# Gap of a two-site pair: response to repulsion, hopping, bias and ensemble weight

## Problem

Two equivalent trap sites in a gate oxide are modelled as a Hubbard dimer with one orbital per site. The Hamiltonian is

$$
\hat H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i=1}^{2}\hat n_{i\uparrow}\hat n_{i\downarrow}+\frac{\Delta}{2}(\hat n_2-\hat n_1).
$$

The hopping is assumed to be $t=$ 100 meV. The neutral pair holds $N=2$ electrons. The reference pair is symmetric, $\Delta=0$, and two couplings are treated: $U/t=$ 1 and $U/t=$ 10. All energies below are those of this model.

With $E^M$ the ground-state energy for $M$ electrons, $I=E^{N-1}-E^N$ and $A=E^N-E^{N+1}$. The fundamental gap is $G=I-A$.

1. Derive the N-centred ensemble formula for $G$ and evaluate its terms for the reference pair.
2. Predict, first by reasoning and then by calculation, how $G$ and its terms respond when one quantity is changed:
   - **A.** $U$ is multiplied by 1.1.
   - **B.** $t$ is multiplied by 0.9, with $U$ fixed.
   - **C.** A bias $\Delta=$ 40 meV is applied.
   - **D.** The ensemble weight is moved from $\xi=0$ to $\xi=1/2$, for the symmetric pair and for the biased pair of C.

## Ensemble formula for the gap

**The ensemble.** Ground states with $N-1$, $N+1$ and $N$ electrons are mixed with the nonnegative weights

$$
\xi_-,\qquad \xi_+,\qquad 1-\xi_-\frac{N-1}{N}-\xi_+\frac{N+1}{N}.
$$

Multiplying each weight by its electron number and adding gives $N$. The ensemble density therefore integrates to $N$ for all allowed weights. For $\xi_-=\xi_+=\xi$ the third weight is $1-2\xi$, so $0\le\xi\le 1/2$. The ensemble energy in a potential $v$ is

$$
E^\xi[v]=\xi\left(E^{N-1}[v]+E^{N+1}[v]\right)+(1-2\xi)E^N[v].
$$

Its derivative with respect to $\xi$ at fixed $v$ is $E^{N-1}+E^{N+1}-2E^N=I-A$.

**Derivative at fixed density.** Each ground-state energy is concave in $v$, and so is $E^\xi[v]$. The density functional is its Legendre transform,

$$
F^\xi[n]=\max_v\left\{E^\xi[v]-\sum_i v_i n_i\right\}.
$$

Assume that the maximum is attained by a potential that is unique up to a constant. When $\xi$ changes at fixed $n$, the shift of the maximising potential contributes nothing to first order. Hence

$$
\left.\frac{\partial F^\xi[n]}{\partial\xi}\right|_n=I-A .
$$

**Kohn-Sham system.** Without interaction the same transform defines $T_s^\xi[n]$. One Kohn-Sham potential serves all three electron numbers. Let $S_N$ be the sum of its $N$ lowest spin-orbital energies, $\varepsilon_H^\xi$ the $N$th and $\varepsilon_L^\xi$ the next. The noninteracting ensemble energy is

$$
\xi(S_N-\varepsilon_H^\xi)+\xi(S_N+\varepsilon_L^\xi)+(1-2\xi)S_N=S_N+\xi(\varepsilon_L^\xi-\varepsilon_H^\xi).
$$

The argument used for $F^\xi$ now gives $\partial T_s^\xi/\partial\xi|_n=\varepsilon_L^\xi-\varepsilon_H^\xi$.

**Result.** Write $F^\xi=T_s^\xi+E_H+E_{xc}^\xi$ with the Hartree convention $E_H[n]=\tfrac U2(n_1^2+n_2^2)$. This term has no dependence on $\xi$ at fixed density. Subtracting the two derivatives gives

$$
\boxed{I-A=\varepsilon_L^\xi-\varepsilon_H^\xi+\left.\frac{\partial E_{xc}^\xi[n]}{\partial\xi}\right|_{n=n^\xi}}
$$

At $\xi=0$ and $\xi=1/2$ the derivative is one-sided. Both orbital energies come from one potential at one weight, and a constant added to that potential cancels in their difference. No jump of the potential is required: the part of the gap missing from the orbital energies is carried by the weight derivative.

## Reference pair

**Interacting energies.** One electron in the symmetric pair occupies the bonding orbital, so $E^1=-t$. Three electrons are one hole plus one doubly occupied site, so $E^3=U-t$.

For two electrons, let $|+\rangle$ be the even combination of the two doubly occupied configurations and $|c\rangle$ the singlet with one electron per site. In the basis $(|+\rangle,|c\rangle)$ the Hamiltonian is

$$
\begin{pmatrix}U&-2t\\-2t&0\end{pmatrix},\qquad
E^2=\frac{U-R}{2},\qquad R=\sqrt{U^2+16t^2}.
$$

The odd combination lies at $U$ and the triplet at zero, both above $E^2$. Therefore

$$
G=E^1+E^3-2E^2=R-2t .
$$

**Kohn-Sham terms.** Mirror symmetry gives $n_1=n_2=1$. The Kohn-Sham pair is then unbiased, with orbital energies $\mp t$ and gap $2t$. The boxed formula fixes the remaining term:

$$
\frac{\partial E_{xc}^\xi}{\partial\xi}=R-4t .
$$

| $U/t$ | $G$ (meV) | Kohn-Sham gap (meV) | weight derivative (meV) |
|---|---|---|---|
| 1 | 212 | 200 | 12.3 |
| 10 | 877 | 200 | 677 |

At the weaker coupling the Kohn-Sham gap is the larger term; at the stronger coupling the weight derivative is.

## Response A: stronger repulsion

**Reasoning.** The density stays at one electron per site and $t$ is unchanged, so the Kohn-Sham gap cannot move. The whole response belongs to the weight derivative.

Its sign follows from counting doubly occupied sites. By the Hellmann-Feynman theorem, $\partial E^M/\partial U$ is their mean number. It is zero for one electron and one for three. For two electrons it is $1/2$ at $U=0$, where each of the two sites is doubly occupied with probability $1/4$, and it falls as $U$ grows. The combination $0+1-2\,\partial E^2/\partial U$ is therefore positive for $U>0$: the gap widens.

**Size.** From $E^2$,

$$
\frac{\partial E^2}{\partial U}=\frac12\left(1-\frac UR\right),\qquad \frac{\partial G}{\partial U}=\frac UR .
$$

| $U/t$ before | rise of $U$ (meV) | slope $U/R$ | linear prediction (meV) | calculated change of $G$ (meV) |
|---|---|---|---|---|
| 1 | 10 | 0.243 | 2.43 | 2.54 |
| 10 | 100 | 0.928 | 92.8 | 93.4 |

The last column is the difference of $R-2t$ after and before the change. It exceeds the linear prediction because $\partial^2G/\partial U^2=16t^2/R^3$ is positive.

## Response B: weaker hopping

**Reasoning.** Two effects compete. Lowering $t$ by a small amount $\tau$ raises $E^1$ and $E^3$ by $\tau$ each, which widens the gap by $2\tau$. It also raises $E^2$, which enters with the factor $-2$ and narrows the gap.

The neutral energy responds with $\partial E^2/\partial t=-8t/R$. At $U=0$ both electrons are delocalised and $E^2=-2t$ rises by $2\tau$. The magnitude of the derivative tends to zero as $U/t$ grows. The neutral state should thus win at weak coupling and the charged states at strong coupling. The gap should shrink in the first case and grow in the second.

**Size.** The sum of the two effects is

$$
\frac{\partial G}{\partial t}=\frac{16t}{R}-2 .
$$

It vanishes at $R=8t$, that is at $U/t=4\sqrt3=$ 6.93. The two couplings lie on opposite sides of this value.

| $U/t$ before | linear prediction (meV) | calculated change of $G$ (meV) | Kohn-Sham part (meV) | weight-derivative part (meV) |
|---|---|---|---|---|
| 1 | −18.8 | −18.7 | −20 | 1.32 |
| 10 | 5.14 | 5.79 | −20 | 25.8 |

The Kohn-Sham part is the same and negative in both rows. The weight-derivative part is positive because $R-4t$ has the slope $16t/R-4<0$ in $t$ for $U>0$. The sign of the total depends on which part is larger. A prediction from the orbital gap alone would give the wrong sign at the stronger coupling.

Response B is plotted against the coupling $U/t$ before the change, with $t=$ 100 meV multiplied by 0.9 at fixed $U$. The weight-derivative part grows from zero with $U/t$, while the Kohn-Sham part keeps its negative value. Between the two couplings of the problem they cancel, and the change of $G$ turns from negative to positive.

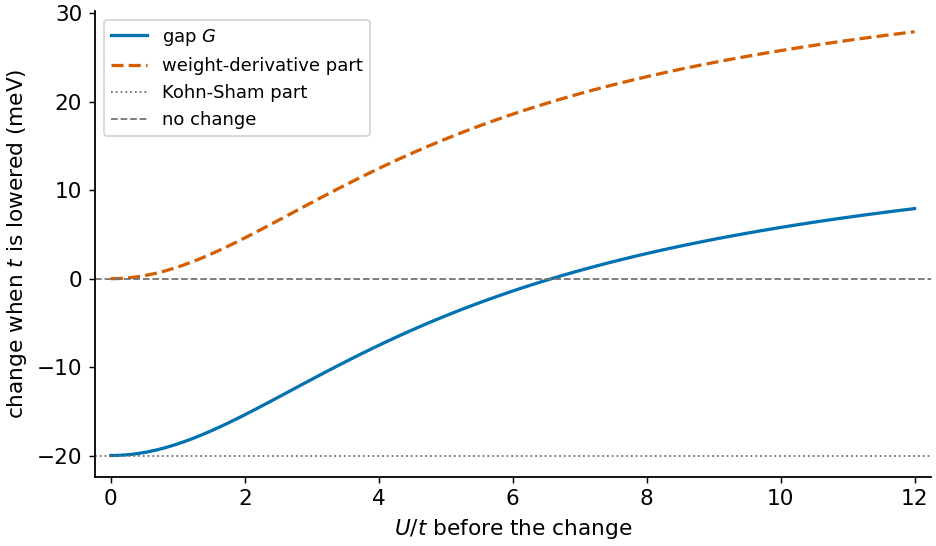

## Response C: a bias between the sites

**Reasoning.** Exchanging the two sites maps $\Delta$ to $-\Delta$, so the gap has no term linear in $\Delta$. To second order each ground-state energy falls, by an amount set by the polarisability of the state. Polarisable charged states narrow the gap, and a polarisable neutral state widens it.

At $U=0$ the neutral pair has two electrons in the bonding orbital and polarises twice as strongly as one electron. It then outweighs the charged states. Strong repulsion suppresses the doubly occupied configurations through which the neutral pair polarises, and the charged states take over. The response should change sign with increasing $U/t$.

**Size.** For one electron and for one hole,

$$
E^1=-\tfrac12\sqrt{4t^2+\Delta^2},\qquad E^3=U-\tfrac12\sqrt{4t^2+\Delta^2}.
$$

Each falls by $\Delta^2/(8t)$ to second order. In the neutral pair the bias couples $|+\rangle$ to the odd doubly occupied state at energy $U$, with a matrix element of magnitude $\Delta$. The weight of $|+\rangle$ in the ground state is $\partial E^2/\partial U=(R-U)/(2R)$, and the energy denominator is $U-E^2=(U+R)/2$. The neutral energy falls by $\kappa\Delta^2$ with

$$
\kappa=\frac{R-U}{R(R+U)}=\frac{(R-U)^2}{16t^2R}.
$$

The gap change to second order is

$$
\delta G=\left(2\kappa-\frac1{4t}\right)\Delta^2=\frac{(R-U)^2-2tR}{8t^2R}\,\Delta^2 .
$$

As $U$ grows, $R-U$ falls and $R$ rises, so the sign changes once. The crossing is at $U/t=$ 1.31, between the two couplings of the problem.

**Calculation without expansion.** Set $u=U/t$, $d=\Delta/t$ and $\lambda=E^2/t$. The three singlet configurations give

$$
\lambda^3-2u\lambda^2+(u^2-d^2-4)\lambda+4u=0,
$$

and $\lambda$ is the lowest root. The gap is

$$
G=U-\sqrt{4t^2+\Delta^2}-2t\lambda .
$$

| $U/t$ | second-order prediction (meV) | calculated change of $G$ (meV) |
|---|---|---|
| 1 | 0.731 | 0.771 |
| 10 | −3.89 | −3.85 |

The same bias widens the gap at the weaker coupling and narrows it at the stronger one.

## Response D: another ensemble weight

**Reasoning.** $I-A$ is built from three interacting energies that contain no $\xi$. Moving the weight cannot change the gap. It can shift value between the two terms of the boxed formula.

**Symmetric pair.** The density is $n_1=n_2=1$ for every $\xi$, so the Kohn-Sham gap stays at $2t$. The weight derivative must then stay constant as well, and $E_{xc}^\xi$ at this density is linear in $\xi$:

$$
E_{xc}^\xi=E_{xc}^{0}+\xi(R-4t).
$$

Both terms respond with exactly zero.

**Biased pair, sign.** At $\xi=0$ the Kohn-Sham potential must reproduce the density of the neutral state. Repulsion makes that state less polarisable than noninteracting electrons, so a small Kohn-Sham bias suffices. At $\xi=1/2$ the ensemble contains the one-electron and one-hole states alone, which polarise as they would without interaction. The Kohn-Sham bias then equals $\Delta$. The Kohn-Sham gap should rise from $\xi=0$ to $\xi=1/2$, and the weight derivative should fall by the same amount.

**Biased pair, size.** Let $\delta=(n_1-n_2)/2=-\partial E^\xi/\partial\Delta$. For a Kohn-Sham bias $\Delta_s$ the noninteracting ensemble energy is $-(1-\xi)\sqrt{4t^2+\Delta_s^2}$, which gives

$$
\delta=\frac{(1-\xi)\Delta_s}{\sqrt{4t^2+\Delta_s^2}},\qquad
T_s^\xi=-2t\sqrt{(1-\xi)^2-\delta^2},
$$

$$
\varepsilon_L^\xi-\varepsilon_H^\xi=\frac{\partial T_s^\xi}{\partial\xi}=\frac{2t(1-\xi)}{\sqrt{(1-\xi)^2-\delta^2}} .
$$

The interacting ensemble supplies the density

$$
\delta=\frac{\xi\Delta}{\sqrt{4t^2+\Delta^2}}+(1-2\xi)\delta_2,\qquad
\delta_2=\frac{-2d\lambda}{3\lambda^2-4u\lambda+u^2-d^2-4},
$$

where $\delta_2=-\partial\lambda/\partial d$ follows from differentiating the cubic. At $\xi=1/2$ these relations give $\Delta_s=\Delta$, as reasoned.

For small bias $\delta_2=2\kappa\Delta$, so $\Delta_s=4t\kappa\Delta$ at $\xi=0$. The predicted rise of the Kohn-Sham gap between the two weights is

$$
\left(\frac1{4t}-4t\kappa^2\right)\Delta^2 .
$$

This is 2.60 meV at $U/t=$ 1 and 4.00 meV at $U/t=$ 10. The full relations give 2.55 meV and 3.96 meV.

The next table lists the changes relative to the symmetric pair.

| $U/t$ | $\xi$ | Kohn-Sham gap (meV) | weight derivative (meV) | sum, $G$ (meV) |
|---|---|---|---|---|
| 1 | 0 | 1.41 | −0.643 | 0.771 |
| 1 | 1/2 | 3.96 | −3.19 | 0.771 |
| 10 | 0 | 7.63 × 10⁻⁴ | −3.85 | −3.85 |
| 10 | 1/2 | 3.96 | −7.81 | −3.85 |

## Signs of the responses

| Change | $G$ at $U/t=$ 1 | $G$ at $U/t=$ 10 | Deciding term |
|---|---|---|---|
| A: larger $U$ | rises | rises | weight derivative; Kohn-Sham gap fixed |
| B: smaller $t$ | falls | rises | Kohn-Sham gap at the first coupling, weight derivative at the second |
| C: bias | rises | falls | polarisability of neutral against charged states |
| D: larger $\xi$ | unchanged | unchanged | the two terms compensate |